\section*{How long does an aluminium nanorelay stay open just below pull-in?}

\textbf{Question.} I have a model of an in-plane nanorelay at 4 K. A rigid aluminium shuttle faces a fixed aluminium electrode across a vacuum gap. Two parallel aluminium beams run from one anchor to the shuttle, so that the shuttle moves towards the electrode without turning. I hold the relay open at a voltage slightly below pull-in and want to know when thermal motion alone will close it.

The data are:
\begin{itemize}
\item beam length $L=$ 4000 nm, beam width in the direction of motion $w=$ 50 nm, beam height $h=$ 300 nm;
\item gap at zero voltage $g=$ 100 nm; facing area $A$ of 2000 nm by 300 nm;
\item an assumed resonance frequency at zero voltage $f_0=$ 1.5 MHz;
\item single-crystal beams with their axes along [100], and elastic constants $C_{11}=$ 106.75 GPa and $C_{12}=$ 60.41 GPa (room temperature, listed by D. N. Blaschke), which I assume to hold in the model at 4 K as well;
\item a holding voltage that lies 0.025\,\% below the pull-in voltage.
\end{itemize}

The springs are linear, the field in the gap is uniform, and no force other than the spring force and the electrostatic force acts on average. The voltage source is ideal and free of noise, and there is no built-in contact voltage.

(a) What is the pull-in voltage? (b) How high is the barrier against closing, and what is the oscillation frequency in the well? (c) Is classical escape theory justified? (d) What is the mean waiting time before the relay closes? (e) What voltage margin gives a mean waiting time of 1000 days?

\section*{Answer}

The barrier vanishes as the power $3/2$ of the voltage margin. With $V=V_{\mathrm{PI}}(1-\delta)$ and small positive $\delta$, the results derived below are
\begin{equation}
\Delta U\simeq\frac{16\sqrt2}{27\sqrt3}\,k g^2\,\delta^{3/2},
\qquad
\omega_{\mathrm w}\simeq\omega_0\,(6\delta)^{1/4}.
\label{main}
\end{equation}
Here $k$ is the spring constant, $\omega_0=2\pi f_0$, and $\omega_{\mathrm w}$ is the angular frequency of small oscillations in the biased well. For your relay the mean waiting time comes out as 5.16 days.

\subsection*{1. Spring constant}

A beam under axial stress along [100] has no lateral stress. If the axial strain is $\eta_1$ and both lateral strains are $\eta_2$, cubic elasticity gives
\begin{equation}
0=C_{12}\eta_1+(C_{11}+C_{12})\eta_2,
\qquad
\sigma_1=C_{11}\eta_1+2C_{12}\eta_2 .
\end{equation}
Eliminating $\eta_2$ gives Young's modulus $E=\sigma_1/\eta_1$:
\begin{equation}
E=\frac{(C_{11}-C_{12})(C_{11}+2C_{12})}{C_{11}+C_{12}}
= 63.1\ \mathrm{GPa}.
\end{equation}

Each beam is clamped at the anchor, and its other end moves by $x$ without turning. In Euler--Bernoulli theory an unloaded span has zero fourth derivative, so its deflection at distance $z$ from the anchor is
\begin{equation}
y(z)=x\left(\frac{3z^2}{L^2}-\frac{2z^3}{L^3}\right).
\end{equation}
This has $y(0)=y'(0)=y'(L)=0$ and $y(L)=x$. With the second moment of area $I=hw^3/12$, the bending energy of one beam is
\begin{equation}
\frac{EI}{2}\int_0^L y''(z)^2\,dz=\frac{EI}{2}\,\frac{12x^2}{L^3}
=\frac12\,\frac{Ehw^3}{L^3}\,x^2 .
\end{equation}
The two beams act in parallel, hence
\begin{equation}
k=2Eh\left(\frac{w}{L}\right)^3 = 0.0739\ \mathrm{N/m}.
\end{equation}
The energy scale of the actuator is $kg^2=$ 4.61 keV.

\subsection*{2. Potential and pull-in voltage}

Let $x$ be the displacement towards the electrode. The capacitance is $C(x)=\varepsilon_0A/(g-x)$. At fixed voltage the field stores $CV^2/2$, while the source gives up $CV^2$ in charging the capacitor. The electrical part of the potential for the motion is therefore $-CV^2/2$, and
\begin{equation}
U(x)=\frac12kx^2-\frac{\varepsilon_0AV^2}{2(g-x)} .
\end{equation}
With $u=x/g$ and $\lambda=\varepsilon_0AV^2/(2kg^3)$ this becomes
\begin{equation}
\frac{U}{kg^2}=\phi(u)=\frac{u^2}{2}-\frac{\lambda}{1-u}.
\label{phi}
\end{equation}
The condition $\phi'(u)=0$ reads
\begin{equation}
u(1-u)^2=\lambda .
\label{eq}
\end{equation}
The left side has the derivative $(1-u)(1-3u)$. For $0<u<1$ it thus peaks at $u=1/3$, where it equals $4/27$. Equilibria disappear when $\lambda$ exceeds this value, so
\begin{equation}
V_{\mathrm{PI}}=\sqrt{\frac{8kg^3}{27\varepsilon_0A}}
= 2.03\ \mathrm{V}.
\end{equation}
This answers (a). Your margin of 0.025\,\% corresponds to $V_{\mathrm{PI}}-V=$ 0.508 mV.

\subsection*{3. The barrier}

Below pull-in, write $V/V_{\mathrm{PI}}=1-\delta=\cos\alpha$, so that $\lambda=(4/27)\cos^2\alpha$. The substitution $u=\frac23(1+\cos\theta)$ solves equation \eqref{eq} in closed form, because
\begin{equation}
u(1-u)^2=\frac{2}{27}\left(1+4\cos^3\theta-3\cos\theta\right)
=\frac{4}{27}\cos^2\frac{3\theta}{2}.
\end{equation}
Define $\beta=2\alpha/3$. The two equilibria inside the gap have $\theta=2\pi/3\pm\beta$, or
\begin{equation}
u_{\mathrm w,b}=\frac23\left(1-\frac12\cos\beta\mp\frac{\sqrt3}{2}\sin\beta\right).
\label{roots}
\end{equation}
The upper sign belongs to $u_{\mathrm w}$ and the lower sign to $u_{\mathrm b}$. To see which one is stable, use equation \eqref{eq} in the second derivative of $\phi$:
\begin{equation}
\phi''(u)=1-\frac{2\lambda}{(1-u)^3}=\frac{1-3u}{1-u}
\quad\text{at an equilibrium.}
\label{curv}
\end{equation}
It is positive for $u_{\mathrm w}<1/3$, the bottom of the well, and negative for $u_{\mathrm b}>1/3$, the top of the barrier. In your relay they lie at $x_{\mathrm w}=$ 32.5 nm and $x_{\mathrm b}=$ 34.2 nm.

At an equilibrium, $\lambda/(1-u)=u(1-u)$, and equation \eqref{phi} reduces to $\phi=\frac32u^2-u$. The barrier is then
\begin{equation}
\frac{\Delta U}{kg^2}=(u_{\mathrm b}-u_{\mathrm w})
\left[\frac32(u_{\mathrm b}+u_{\mathrm w})-1\right]
=\frac{2}{\sqrt3}\,\sin\beta\,(1-\cos\beta).
\label{exact}
\end{equation}
This holds for every voltage between zero and pull-in. At $V=0$ one has $\beta=\pi/3$ and $\Delta U=kg^2/2$, the elastic energy needed to bring the plates together.

For small $\delta$, $\cos\alpha=1-\delta$ gives $\alpha\simeq\sqrt{2\delta}$ and $\beta\simeq\frac23\sqrt{2\delta}$. Since $\sin\beta(1-\cos\beta)\simeq\beta^3/2$,
\begin{equation}
\Delta U\simeq\frac{kg^2\beta^3}{\sqrt3}
=\frac{16\sqrt2}{27\sqrt3}\,kg^2\delta^{3/2}
= 0.484\,kg^2\delta^{3/2}.
\end{equation}
Carrying the expansion one order further multiplies this by $1+\delta/36$. The prefactor is thus accurate to a relative error of order $\delta$, with a small coefficient.

With your numbers,
\begin{equation}
\Delta U= 8.83\ \mathrm{meV},
\qquad k_{\mathrm B}T= 0.345\ \mathrm{meV},
\qquad \frac{\Delta U}{k_{\mathrm B}T}= 25.6.
\end{equation}

\subsection*{4. The frequency in the well}

If $m$ is the effective moving mass, then $\omega_0^2=k/m$ and $\omega_{\mathrm w}^2=\omega_0^2\phi''(u_{\mathrm w})$. Inserting equation \eqref{roots} into equation \eqref{curv} gives
\begin{equation}
\frac{\omega_{\mathrm w}^2}{\omega_0^2}
=\frac{\sqrt3\sin\beta-(1-\cos\beta)}
{\frac13(1+\cos\beta)+\frac{1}{\sqrt3}\sin\beta}
\simeq\frac{3\sqrt3}{2}\,\beta=\sqrt{6\delta}.
\end{equation}
The square root of this is the second formula in \eqref{main}. For the relay,
\begin{equation}
\frac{\omega_{\mathrm w}}{2\pi}=f_0(6\delta)^{1/4}
= 295\ \mathrm{kHz}.
\end{equation}
The expression before expansion gives 293 kHz. At the barrier top the sign of $\beta$ is reversed, so to leading order the curvature there is equal in size and opposite in sign. This completes (b).

\subsection*{5. The classical escape rate}

I use transition-state theory with two premises: the states in the well are filled according to the Boltzmann distribution up to the barrier top, and each outward crossing of the top leads to closure. The escape rate $\Gamma$ is the outward flux at $x_{\mathrm b}$ divided by the population of the well. With the well treated as harmonic,
\begin{equation}
\Gamma=
\frac{e^{-\Delta U/k_{\mathrm B}T}\displaystyle\int_0^\infty v\,e^{-mv^2/2k_{\mathrm B}T}\,dv}
{\displaystyle\int_{-\infty}^{\infty}e^{-mv^2/2k_{\mathrm B}T}\,dv
\int_{-\infty}^{\infty}e^{-m\omega_{\mathrm w}^2q^2/2k_{\mathrm B}T}\,dq}.
\end{equation}
Here $v$ is the velocity and $q=x-x_{\mathrm w}$. The numerator integral is $k_{\mathrm B}T/m$, and the product in the denominator is $2\pi k_{\mathrm B}T/(m\omega_{\mathrm w})$. The mass cancels:
\begin{equation}
\Gamma=\frac{\omega_{\mathrm w}}{2\pi}\,e^{-\Delta U/k_{\mathrm B}T}.
\label{rate}
\end{equation}
The exponent grows as $\delta^{3/2}$, while the prefactor grows as $\delta^{1/4}$.

\subsection*{6. Is 4 K classical here?}

Compare the classical rate with a quantum one for a harmonic well and a parabolic barrier, both with angular frequency $\omega_{\mathrm w}$. Let $\epsilon$ be the energy measured from the barrier top. The transmission of a parabolic barrier is $[1+\exp(-2\pi\epsilon/\hbar\omega_{\mathrm w})]^{-1}$. Define $r=\hbar\omega_{\mathrm w}/(2k_{\mathrm B}T)$. For $r<\pi$, the thermal average over all $\epsilon$ multiplies the classical flux by
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-\epsilon/k_{\mathrm B}T}}
{1+e^{-2\pi\epsilon/\hbar\omega_{\mathrm w}}}\,
\frac{d\epsilon}{k_{\mathrm B}T}=\frac{r}{\sin r}.
\end{equation}
The partition function of the well changes from $1/(2r)$ to $1/(2\sinh r)$, which multiplies the rate by $\sinh r/r$. Together,
\begin{equation}
\frac{\Gamma_{\mathrm{quantum}}}{\Gamma}=\frac{\sinh r}{\sin r}
\simeq1+\frac{r^2}{3}.
\end{equation}
The temperature scale $\hbar\omega_{\mathrm w}/k_{\mathrm B}$ of your relay is 14.2 $\mu$K, against a bath at 4 K. The correction $r^2/3$ is below one part per billion, and the classical rate is justified within this model. This answers (c).

\subsection*{7. The waiting time}

From equation \eqref{rate}, the mean waiting time is
\begin{equation}
\tau=\frac1\Gamma=
\frac{e^{\Delta U/k_{\mathrm B}T}}{f_0(6\delta)^{1/4}}
= 5.16\ \text{days}.
\end{equation}
A constant rate gives exponentially distributed waiting times. The probability of closing within the first day is therefore
\begin{equation}
P=1-e^{-(1\,\mathrm{day})/\tau}= 17.6\,\% .
\end{equation}

The small-$\delta$ formulas and the harmonic well can be checked together. Keeping the full potential in the population integral, under the same flux premises, gives
\begin{equation}
\tau_{\mathrm{full}}=\frac{1}{\omega_0}
\sqrt{\frac{2\pi kg^2}{k_{\mathrm B}T}}
\int_{\mathrm{well}}
\exp\left\{\frac{kg^2}{k_{\mathrm B}T}
\left[\phi(u_{\mathrm b})-\phi(u)\right]\right\}du .
\end{equation}
Numerical integration yields 5.24 days, which is 1.4\,\% longer than the closed formula. This settles (d).

The waiting time depends steeply on the voltage. Since $\ln\tau$ equals $\Delta U/k_{\mathrm B}T-\frac14\ln\delta$ plus a constant,
\begin{equation}
\frac{d\ln\tau}{d\delta}=\frac1\delta
\left(\frac32\,\frac{\Delta U}{k_{\mathrm B}T}-\frac14\right).
\end{equation}
By this local slope, raising the voltage by 13.3 $\mu$V shortens the waiting time by a factor $e$.

\subsection*{8. The margin for 1000 days}

Let $B=\Delta U/k_{\mathrm B}T$ be the unknown, and let $\delta_1$ be the margin at which the leading-order barrier equals $k_{\mathrm B}T$:
\begin{equation}
\delta_1=\left(\frac{27\sqrt3}{16\sqrt2}\,
\frac{k_{\mathrm B}T}{kg^2}\right)^{2/3},
\qquad \delta=\delta_1B^{2/3}.
\end{equation}
Then $(6\delta)^{1/4}=(6\delta_1)^{1/4}B^{1/6}$, and the required time $\tau_{\mathrm h}$ fixes $B$ through
\begin{equation}
B-\frac16\ln B=\ln\left[f_0\tau_{\mathrm h}(6\delta_1)^{1/4}\right]
= 30.3.
\end{equation}
The left side increases for $B>1/6$, so there is one root in that range. It is $B=$ 30.9, which gives
\begin{equation}
\delta= 0.0283\,\%,
\qquad V_{\mathrm{PI}}-V= 0.575\ \mathrm{mV}.
\end{equation}
This is the answer to (e). Compared with your present setting, the holding voltage has to come down by 67.8 $\mu$V to lengthen the mean waiting time from 5.16 to 1000 days.

The plot below shows the mean waiting time $\tau$ from the closed formula against the voltage margin $\delta$, with the temperature held at 4 K and the dimensions of the relay unchanged. The vertical lines mark your present margin of 0.025\,\% and the margin of 0.0283\,\% at which the curve reaches 1000 days. On the logarithmic time axis the curve climbs steeply through both settings, so a small change in the holding voltage changes the waiting time by orders of magnitude.

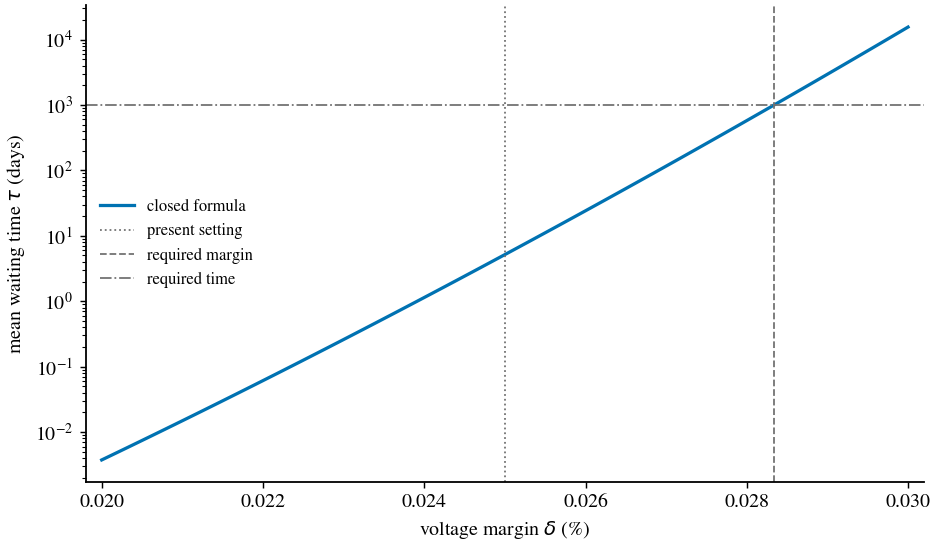

